\section*{How the minimum replacement time responds to a change}

A lead monolayer on Au(111) meets a still solution of AuCl$_4^-$ at $t=0$. The gold complex takes electrons from the lead, so gold is deposited while lead dissolves:
\begin{equation}
3\,\mathrm{Pb}+2\,\mathrm{AuCl_4^-}\longrightarrow 3\,\mathrm{Pb^{2+}}+2\,\mathrm{Au}+8\,\mathrm{Cl^-}.
\label{eq:reaction}
\end{equation}
The question is how the shortest possible replacement time responds when one condition is changed. For each change, commit yourself to a sign and a size before you read on.

\subsection*{The starting case}

Let $c$ be the bulk concentration of the noble ion, $D$ its diffusivity and $\Gamma$ the amount of adlayer per area. Each sacrificial atom gives $m$ electrons and each noble ion takes $n$. Here $m=2$ and $n=3$.

The premises are these. The surface is planar, the solution is initially uniform and extends without limit, and the noble ion moves by diffusion alone with constant $D$. No external current flows, and every electron released by the adlayer reduces a noble ion. Each noble ion reacts at once when it arrives, until the adlayer is gone.

\textbf{Predict.} Does the arrival rate stay constant while the adlayer is consumed?

It falls, because the solution next to the surface is depleted. With $x$ the distance from the surface, the concentration $u$ is zero at $x=0$ and tends to $c$ far away. The solution of the diffusion equation with these conditions is
\begin{equation}
u(x,t)=c\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right).
\label{eq:profile}
\end{equation}
Its slope at the surface gives the flux $J$ towards the surface, and integration over time gives the uptake $N$ per area:
\begin{equation}
J(t)=c\sqrt{\frac{D}{\pi t}},\qquad
N(t)=\int_0^t J(t')\,dt'=2c\sqrt{\frac{Dt}{\pi}}.
\label{eq:uptake}
\end{equation}
The adlayer is gone when the electrons balance, $nN=m\Gamma$. Solving for the time gives
\begin{equation}
t_0=\frac{\pi}{D}\left(\frac{m\Gamma}{2nc}\right)^2 .
\label{eq:time}
\end{equation}

A length makes this result easier to reason with. Define
\begin{equation}
\ell=\frac{m\Gamma}{nc},\qquad t_0=\frac{\pi\ell^2}{4D}.
\label{eq:length}
\end{equation}
A column of fresh solution of height $\ell$ holds just the noble ions that the adlayer requires. The replacement time is proportional to the square of this height and inversely proportional to $D$.

\textbf{Predict.} Could a slower surface reaction ever finish sooner than $t_0$?

It could not. A slower reaction leaves a surface concentration that is zero or positive. The difference between its concentration profile and $u$ starts at zero and has a boundary value that is nowhere negative. By the maximum principle for bounded solutions of the diffusion equation, this difference is nowhere negative. The solution has therefore lost no more noble ions than in the instantaneous case, and the required uptake is not reached earlier. This makes $t_0$ a minimum under the stated transport conditions.

Now put in numbers. The concentration is $c=0.2$ mM, which is the same number in mol\,m$^{-3}$. The model assumes 9 lead atoms per nm$^2$ and a diffusivity $D=0.001$ mm$^2$\,s$^{-1}$. Division by the Avogadro constant gives $\Gamma=14.9$ $\mu$mol\,m$^{-2}$. The column height is $\ell=0.0498$ mm, and the minimum time is
\begin{equation}
t_0=1.95\ \mathrm{s}.
\end{equation}
This time and those below belong to the model with these assumed parameters.

\subsection*{Change 1: a more concentrated solution}

Raise $c$ from 0.2 mM to 0.5 mM and keep everything else.

\textbf{Predict.} Is the time shortened in proportion to the concentration, or by more?

\emph{Reasoning.} The adlayer still needs the same number of noble ions, but a shorter column now holds them. The height $\ell$ varies as $1/c$, and the time varies as $\ell^2$. The time must fall by the square of the concentration ratio.

\emph{Calculation.} With a prime marking the changed quantity,
\begin{equation}
\frac{t'}{t_0}=\left(\frac{c}{c'}\right)^2=0.160,
\qquad t'=0.312\ \mathrm{s}.
\end{equation}

A flux proportional to $c$ and constant in time would give simple proportionality. Equation (\ref{eq:uptake}) shows why that fails: the uptake grows as $\sqrt t$, so a smaller required time also means a larger mean flux.

\subsection*{Change 2: a more mobile ion}

Return to the starting case and multiply $D$ by 1.2, with $c$ fixed.

\textbf{Predict.} Would the same factor applied to $c$ shorten the time more, less or equally?

\emph{Reasoning.} A larger $D$ leaves the column height unchanged and speeds up transport over it. The time therefore falls as $1/D$. A larger $c$ enters through the squared height, so the same factor applied to $c$ has the stronger effect.

\emph{Calculation.} For the change in diffusivity,
\begin{equation}
\frac{t'}{t_0}=\frac{D}{D'}=0.833,
\qquad t'=1.62\ \mathrm{s}.
\end{equation}
The same factor applied to $c$ would give the time ratio 0.694.

For small changes, differentiation of the logarithm of equation (\ref{eq:time}) summarises both cases and adds the coverage:
\begin{equation}
\frac{\delta t}{t_0}=2\,\frac{\delta\Gamma}{\Gamma}
-2\,\frac{\delta c}{c}-\frac{\delta D}{D}.
\label{eq:small}
\end{equation}

\subsection*{Change 3: a noble ion that takes two electrons}

Replace the gold complex by a model noble ion with $n'=2$. Its concentration and diffusivity are assumed equal to those of the starting case.

\textbf{Predict.} An ion that needs fewer electrons might seem easier to reduce. Does the adlayer disappear sooner?

\emph{Reasoning.} Under diffusion control, what counts is how much lead each arriving ion removes. An ion with $n=3$ removes $3/2$ lead atoms, while an ion with $n'=2$ removes one. More ions must arrive, so the column is taller by the factor $3/2$ and the time is longer by its square.

\emph{Calculation.}
\begin{equation}
\frac{t'}{t_0}=\left(\frac{n}{n'}\right)^2=\frac94,
\qquad t'=4.39\ \mathrm{s}.
\end{equation}

The longer wait also brings more noble metal. The deposited amount per area is $m\Gamma/n$, so it rises from $2/3$ of a noble atom per lead atom to one.

\textbf{Predict.} Which concentration of the new ion would restore the original time?

At fixed $D$, $m$ and $\Gamma$, the product $nc$ must be unchanged. The required concentration is 0.300 mM.

\subsection*{Change 4: half a monolayer}

Return to AuCl$_4^-$ and start with half the lead, spread so evenly that the flux remains planar.

\textbf{Predict.} Does half the lead take half the time?

\emph{Reasoning.} Half the lead needs half the column height, and the square gives one quarter of the time. The missing half would have been the slow half, because it would have been replaced through a solution that was already depleted.

\emph{Calculation.}
\begin{equation}
\frac{t'}{t_0}=\left(\frac{\Gamma'}{\Gamma}\right)^2=\frac14,
\qquad t'=0.487\ \mathrm{s}.
\end{equation}

The uptake in equation (\ref{eq:uptake}) does not contain $\Gamma$. A full monolayer therefore loses its first half in this same time. Its second half takes the remaining 1.46 s, three times as long as the first.

\subsection*{Change 5: a reaction with a finite rate}

Restore the full monolayer, but let the noble ion react at the rate $k\,u(0,t)$ per area, independent of the lead that remains. The model assumes $k=0.1$ mm\,s$^{-1}$.

\textbf{Predict.} The sign is already settled by the minimum property. Can you estimate the size before solving anything?

\emph{Reasoning.} The ratio $D/k$ is a length, here 0.0100 mm. Suppose that the finite rate acts like an extra column of this height. The time would then be multiplied by $(1+D/k\ell)^2$, which is 1.44. The calculation will show whether this estimate is too high or too low.

\emph{Calculation.} The surface condition is now $D\,\partial u/\partial x=ku$ at $x=0$. The diffusion equation, this condition and the uniform initial concentration are satisfied by
\begin{equation}
\frac{u}{c}=\mathrm{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right)
+e^{kx/D+k^2t/D}\,
\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+k\sqrt{\frac tD}\right).
\label{eq:robin}
\end{equation}
Set $\tau=k^2t/D$. At the surface, $u/c=e^{\tau}\mathrm{erfc}\sqrt\tau$. Integrating $k\,u(0,t)$ over time and setting the uptake equal to $m\Gamma/n=c\ell$ gives
\begin{equation}
e^{\tau}\mathrm{erfc}\sqrt{\tau}-1+2\sqrt{\frac{\tau}{\pi}}
=\frac{k\ell}{D}.
\label{eq:kinetic}
\end{equation}
The first term can also be written as
\begin{equation}
e^{\tau}\mathrm{erfc}\sqrt\tau
=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2y\sqrt\tau}\,dy .
\end{equation}
For $\tau>0$ it therefore lies between 0 and 1. Inserting these two limits in equation (\ref{eq:kinetic}) brackets the new time $t_k$:
\begin{equation}
t_0<t_k<t_0\left(1+\frac{D}{k\ell}\right)^2 .
\label{eq:bracket}
\end{equation}
The extra-column estimate is thus an upper bound. The numerical root of equation (\ref{eq:kinetic}) gives
\begin{equation}
t_k=2.71\ \mathrm{s},\qquad \frac{t_k}{t_0}=1.39.
\end{equation}
As $k$ grows with the other quantities fixed, both sides of the bracket tend to $t_0$, and the diffusion-controlled result returns.

How good is the extra-column estimate when the reaction is slower or faster than assumed here? The plot shows the numerical time ratio $t_k/t_0$ and its upper bound against $k$, with $c=0.2$ mM, $D=0.001$ mm$^2$\,s$^{-1}$ and the full monolayer held fixed. The estimate is far too high for a slow reaction, but the two curves close up as $k$ grows and both approach the diffusion-controlled limit.

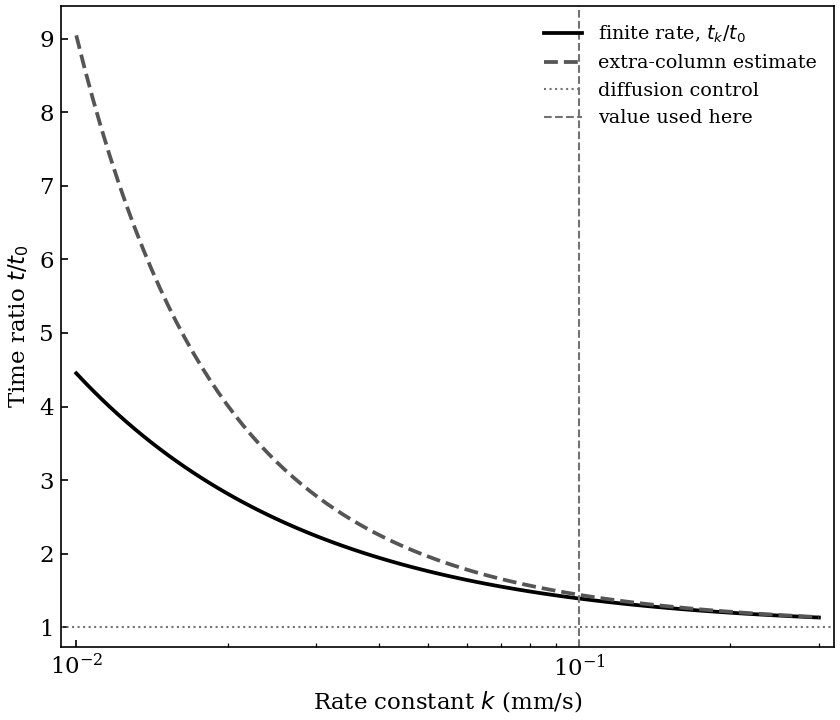

\subsection*{The responses side by side}

Cover the last two columns and reconstruct the first four rows from $\ell$ and $D$. Each row changes one condition of the starting case.

\begin{center}
\begin{tabular}{llll}
Change & Sign of effect & Time ratio & Time (s)\\
\hline
$c$ raised to 0.5 mM & shorter & 0.160 & 0.312\\
$D$ multiplied by 1.2 & shorter & 0.833 & 1.62\\
$n$ lowered to 2 & longer & $9/4$ & 4.39\\
$\Gamma$ halved & shorter & $1/4$ & 0.487\\
finite $k$ & longer & 1.39 & 2.71
\end{tabular}
\end{center}

The first four rows follow from one relation,
\begin{equation}
\frac{t'}{t_0}=\frac{D}{D'}\left(\frac{\ell'}{\ell}\right)^2 .
\end{equation}
The fifth changes the surface condition, so it needs equation (\ref{eq:kinetic}).